QUESTION

A long, flat LED strip of width w = 20 mm directly faces a parallel cover of the same width at distance s = 10 mm. Both are treated as infinitely long. The strip emits and reflects diffusely with uniform radiosity, the gap neither absorbs nor scatters, and its two sides are open. F is the fraction of the radiation leaving the strip that reaches the cover directly.

Predict the sign and size of the change in F, first by reasoning and then by calculation. Each change starts from the original setting:

(a) the distance grows by 1 mm;
(b) the distance grows to 20 mm;
(c) strip and cover are both widened to 40 mm;
(d) the cover alone is widened to 40 mm and stays centred.

SOLUTION

Starting point

By Hottel's crossed-string rule, F is the total length of the crossed strings minus that of the uncrossed strings, divided by 2w. For a centred cover of width b:

F = (√[s² + (b + w)²/4] − √[s² + (b − w)²/4]) / w   (1)

For b = w and x = s/w this becomes

F = √(1 + x²) − x   (2)

The original setting has x = 0.500 and F = 0.618. The flat strip does not see itself, so the fraction 1 − F = 0.382 escapes through the sides.

Two derivatives of (2) guide the predictions:

dF/dx = −F/√(1 + x²) < 0
d²F/dx² = (1 + x²)^(−3/2) > 0

(a) Slightly larger distance

Reasoning: x rises, so F falls. With Δx = Δs/w, the slope predicts a fall of FΔs/√(w² + s²) = 0.0276. The curve is convex, so the true fall is smaller.

Calculation: (2) gives F = 0.591, a fall of 0.0268.

(b) Larger distance

Reasoning: F falls again. Its relative slope is d(ln F)/d(ln x) = −x/√(1 + x²), which is smaller than 1 in magnitude. F therefore falls more slowly than 1/x, and doubling x leaves more than half of F.

Calculation: F = 0.414, which is 67.0 % of the original value. The escaping fraction rises to 0.586.

(c) Both surfaces wider

Reasoning: x is halved, so F rises. The escaping fraction 1 − F is zero at x = 0 and concave in x, so halving x leaves more than half of it.

Calculation: F = 0.781, a rise of 0.163. The escaping fraction is 0.219, or 57.4 % of its original value.

(d) Cover alone wider

Reasoning: the cover keeps every ray it caught before and gains others, so F rises. The rise exceeds that in (c), as follows. A cover element of width dy at distance r from a point on the strip receives the fraction s²dy/(2r³) of the radiation leaving that point. When the point moves outwards from the centre, the cover, seen from the point, gains a sliver at the far edge and loses an equally wide one at the near edge. The far sliver counts less, so the fraction caught falls towards the edge. Case (c) averages over the full 40 mm of strip, case (d) over its central 20 mm.

Calculation: (1) gives F = 0.874, a rise of 0.256. The escaping fraction drops to 0.126.

Result

In order of increasing F: (b), (a), original setting, (c), (d).

Widening the cover alone gives a larger F than widening both surfaces, and both give more than the original widths, at every plotted distance s > 0. The curves show F against s for a strip and cover of 20 mm each, for both at 40 mm, and for a 20 mm strip with a 40 mm cover. The vertical lines mark s = 10 mm, where the original setting, (c) and (d) are read off, and s = 20 mm, where the lowest curve gives (b).

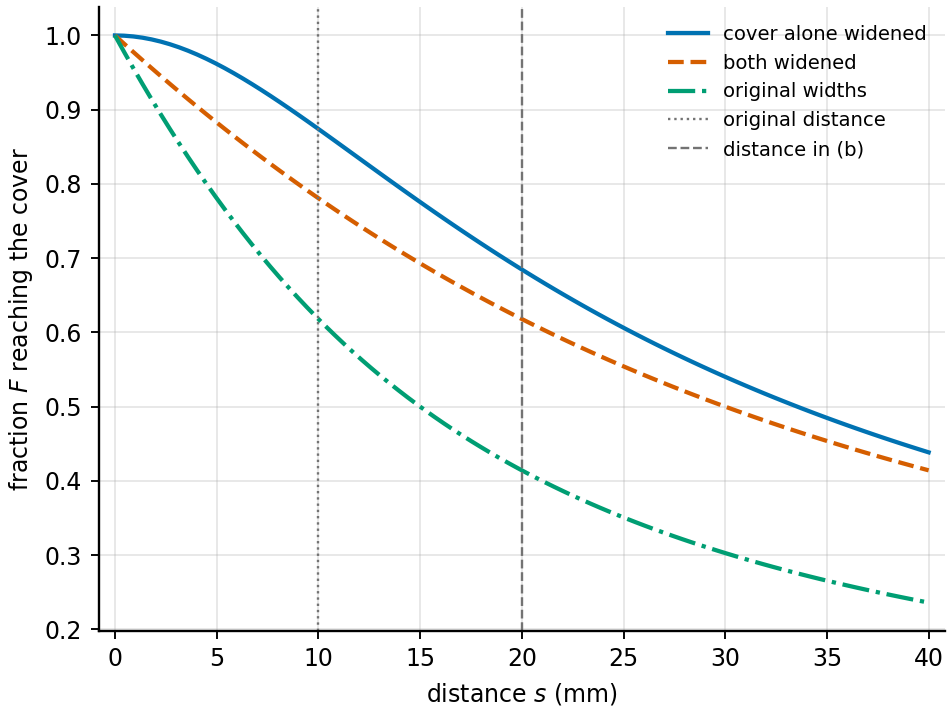

